**Locating a Pierce electrode from three potentials beside a Ge⁺ sheet**

Dear colleague,

Three potentials measured beside a parallel ion sheet suffice to find its emission plane, its extraction gap and the line of its source-potential electrode, with one reading left over as a test. Here is the problem, followed by its solution.

## The data

A long slit delivers a sheet of $^{74}\mathrm{Ge}^+$ ions (mass 73.92 amu) at an extraction voltage $U$ = 15 kV. The sheet runs parallel to its axis. Thin probes sit in the charge-free space beside it and are taken to read the local potential without disturbing it.

Let $Z$ be the position along the beam, counted from a mark on the source housing, and $y$ the height above the beam edge. The reading $\Phi$ is the potential drop from the source, so $\Phi=0$ at source potential and $\Phi=U$ at the extraction electrode. These values are made up for the exercise and rounded as data are:

| Probe | $Z$ (mm) | $y$ (mm) | $\Phi$ (kV) |
|---|---|---|---|
| 1 | 5 | 3 | 2.58 |
| 2 | 10 | 3 | 9.35 |
| 3 | 8 | 6 | 5.61 |

Each reading has an independent standard error of 0.02 kV, rounding included. The probe carriage has a common height offset with standard error 0.05 mm. The positions $Z$ and the voltage $U$ are taken as exact.

**Wanted:** the position $Z_0$ of the emission plane, the gap $d$, the current density $J$, and the line along which the source-potential electrode lies, all with their errors.

## The field inside and outside the sheet

Put $z=Z-Z_0$. The ions carry charge $e$, start from rest at $z=0$, where the field also vanishes, and cross the gap without collisions. No electrons are present in the gap, and magnetic forces are left out of the model. Inside the sheet the speed is $v=\sqrt{2e\Phi/m}$. Since $\Phi$ is a drop, Poisson's equation reads

$$\frac{d^2\Phi}{dz^2}=\frac{J}{\varepsilon_0 v}.$$

With $\Phi(0)=\Phi'(0)=0$ and $\Phi(d)=U$, the space-charge-limited solution is

$$\Phi=U\left(\frac zd\right)^{4/3},\qquad J=\frac{4\varepsilon_0}{9}\sqrt{\frac{2eU}{m}}\;\frac{U}{d^2}.$$

Outside, $\Phi$ obeys Laplace's equation. The edge carries no surface charge, so both $\Phi$ and its normal derivative are continuous there. Because the inner solution does not depend on $y$, the outer one must satisfy

$$\Phi(z,0)=U\left(\frac zd\right)^{4/3},\qquad \left.\frac{\partial\Phi}{\partial y}\right|_{y=0}=0 .$$

These two conditions on the edge fix the harmonic function next to it. Take the principal branch of

$$F(\zeta)=U\left(\frac{\zeta}{d}\right)^{4/3},\qquad \zeta=z+iy=re^{i\theta},$$

with $\theta$ measured from the forward beam direction. Its real part is harmonic and has the required edge value. Its normal derivative is $-\operatorname{Im}F'(\zeta)$, which vanishes on the edge because $F'$ is real there. Hence

$$\Phi(r,\theta)=U\left(\frac rd\right)^{4/3}\cos\frac{4\theta}{3}.$$

The first zero of the cosine above the edge lies at $4\theta/3=\pi/2$, that is

$$\theta_P=\frac{3\pi}{8},$$

or 67.5° from the beam. The condition does not contain $r$, so this equipotential is a straight line from the point where the emission plane meets the beam edge. Nor does it contain $U$, $d$ or $m$: the data must supply the electrode's position, but not its angle. The extraction electrode follows $\Phi=U$, which is the curve $r=d\,[\cos(4\theta/3)]^{-3/4}$.

## Inverting two readings

Probes 1 and 2 share the height $h$. Their ratio eliminates $U$ and $d$. With

$$s=\frac{Z_1-Z_0}{h},\qquad a=\frac{Z_2-Z_1}{h},\qquad G(s)=(s^2+1)^{2/3}\cos\left(\frac43\arctan\frac1s\right),$$

the equation for the emission plane is

$$\frac{G(s+a)}{G(s)}=\frac{\Phi_2}{\Phi_1}.$$

Does it have a single solution? A positive $\Phi_1$ in the region beyond the electrode line requires $s>\cot\theta_P=\sqrt2-1$. Write $g(z,y)=r^{4/3}\cos(4\theta/3)$, with subscripts for partial derivatives. Then

$$g_z^2-g\,g_{zz}=\frac49 r^{2/3}\left[4\cos^2\frac\theta3-\cos\frac{4\theta}3\cos\frac{2\theta}3\right].$$

For $0<\theta<3\pi/8$ the first term in the bracket exceeds $4\cos^2(\pi/8)=2+\sqrt2$, while the product of cosines is at most 1. The bracket is therefore positive, and $\ln g$ is concave in $z$. It follows that $G(s+a)/G(s)$ falls steadily as $s$ grows. It starts from infinity at $s=\sqrt2-1$ and tends to 1 for large $s$, so each ratio above 1 gives one value of $s$.

The data have $\Phi_2/\Phi_1$ = 3.624 and $a$ = 1.667. The numerical root is $s$ = 1.205, and $Z_0=Z_1-hs$ gives

$Z_0$ = 1.39 mm.

The polar coordinates of probe 1 about the emission edge are now known: $r_1$ = 4.697 mm and $\theta_1$ = 39.69°. Solving the potential formula for the gap,

$$d=r_1\left[\frac{U\cos(4\theta_1/3)}{\Phi_1}\right]^{3/4},$$

yields $d$ = 12.03 mm. The current-density formula then gives $J$ = 8.07 mA/cm².

## How the errors carry through

To first order, let $\epsilon_i=\delta\Phi_i/\Phi_i$ be the relative error of a reading, and let $\delta h$ be a change in the common height entered in the analysis. Define the logarithmic derivatives of the potential along and across the beam,

$$L_i=\frac{4}{3r_i}\frac{\cos(\theta_i/3)}{\cos(4\theta_i/3)},\qquad
M_i=-\frac{4}{3r_i}\frac{\sin(\theta_i/3)}{\cos(4\theta_i/3)}.$$

They are the real part and minus the imaginary part of $F'$, each divided by $\Phi$. Since $\Phi\propto d^{-4/3}$ and $z=Z-Z_0$, each of the two fitted readings obeys

$$\epsilon_i=-\frac43\frac{\delta d}{d}-L_i\,\delta Z_0+M_i\,\delta h .$$

Subtracting the equation for probe 2 from that for probe 1 removes $\delta d$. With $D=L_1-L_2$, which is positive by the concavity just shown,

$$\delta Z_0=\frac{\epsilon_2-\epsilon_1+(M_1-M_2)\,\delta h}{D}.$$

Putting this back into the equation for probe 1 gives

$$\frac{\delta d}{d}=\frac34\,\frac{L_2\epsilon_1-L_1\epsilon_2+(L_1M_2-L_2M_1)\,\delta h}{D}.$$

The three sources of error are independent, so their variances add. With $\sigma_i$ the standard error of $\epsilon_i$ and $\sigma_h$ that of the height,

$$\sigma_{Z_0}=\frac{\sqrt{\sigma_1^2+\sigma_2^2+(M_1-M_2)^2\sigma_h^2}}{D},$$

$$\frac{\sigma_d}{d}=\frac{3}{4D}\sqrt{L_2^2\sigma_1^2+L_1^2\sigma_2^2+(L_1M_2-L_2M_1)^2\sigma_h^2}.$$

Because $J\propto d^{-2}$ at fixed $U$ and $m$, its relative error is $2\sigma_d/d$. The derivatives are $L_1$ = 0.458 mm⁻¹, $L_2$ = 0.161 mm⁻¹, $M_1$ = −0.108 mm⁻¹ and $M_2$ = −0.0181 mm⁻¹. The inferred parameters become

| Parameter | Value | Standard error |
|---|---|---|
| $Z_0$ (mm) | 1.39 | 0.03 |
| $d$ (mm) | 12.03 | 0.05 |
| $J$ (mA/cm²) | 8.07 | 0.07 |

Reading 1 contributes more than reading 2 to the error of both $Z_0$ and $d$. To sharpen the result, improve the lower potential first.

## The third reading as a test

Probe 3 was not used in the inversion. It lies at another height, and the fitted field predicts

$$\Phi_3^{\rm pred}=U\left(\frac{r_3}{d}\right)^{4/3}\cos\frac{4\theta_3}{3},$$

which is 5.595 kV. The errors of $Z_0$ and $d$ come from the same readings, so they must be combined before squaring. Inserting $\delta Z_0$ and $\delta d$ gives

$$\frac{\delta\Phi_3^{\rm pred}}{\Phi_3^{\rm pred}}=c_1\epsilon_1+c_2\epsilon_2+(M_3-c_1M_1-c_2M_2)\,\delta h,$$

$$c_1=\frac{L_3-L_2}{D},\qquad c_2=\frac{L_1-L_3}{D},\qquad c_1+c_2=1 .$$

The standard error of the prediction is therefore 17 V. Treating the errors of $Z_0$, $d$ and $h$ as independent would give 58 V, an overestimate by a factor of 3.3.

The reading minus the prediction is 15 V. The standard error of this difference, with the reading's own error included, is 26 V. The third reading thus agrees with the fitted field within one standard error.

Does a single field account for the readings at both heights? The curves show the fitted $\Phi$ along the beam at $y$ = 3 mm and $y$ = 6 mm, with $U$ = 15 kV, $Z_0$ = 1.39 mm and $d$ = 12.03 mm held fixed. Readings 1 and 2 lie on their curve by construction, while reading 3, which took no part in the fit, falls on the other curve as closely as the scale of the plot can show.

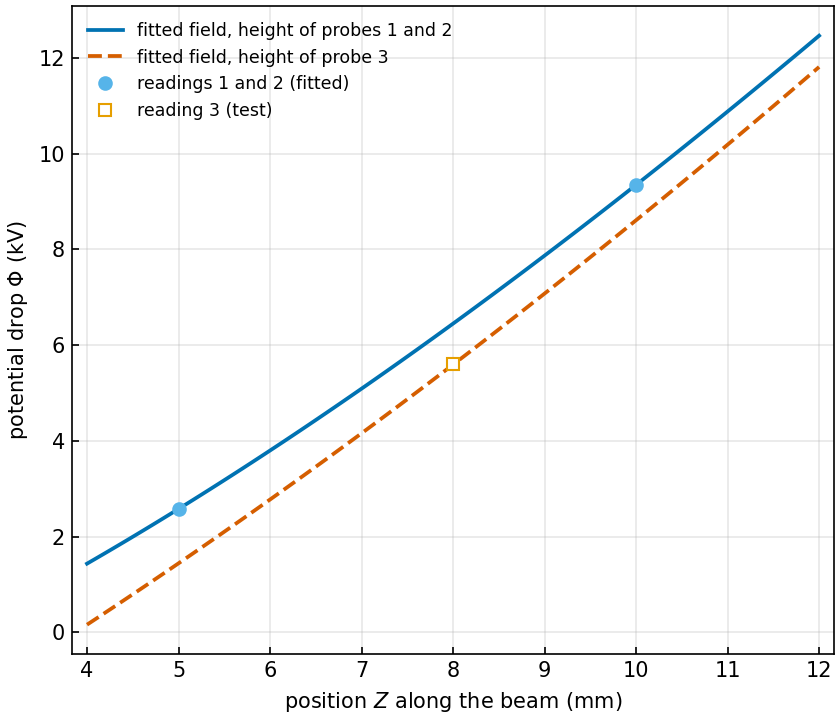

## Where the electrode lies

The source-potential electrode starts at the beam edge in the emission plane and follows

$$Z_e(y)=Z_0+y\cot\frac{3\pi}{8}=Z_0+(\sqrt2-1)\,y .$$

At a height of 10 mm above the edge it passes through $Z_e$ = 5.53 ± 0.03 mm. For a given $y$ the error of $Z_0$ shifts the whole line along the beam without turning it: the electrode stays at 67.5° to the beam, or 22.5° to the emission plane.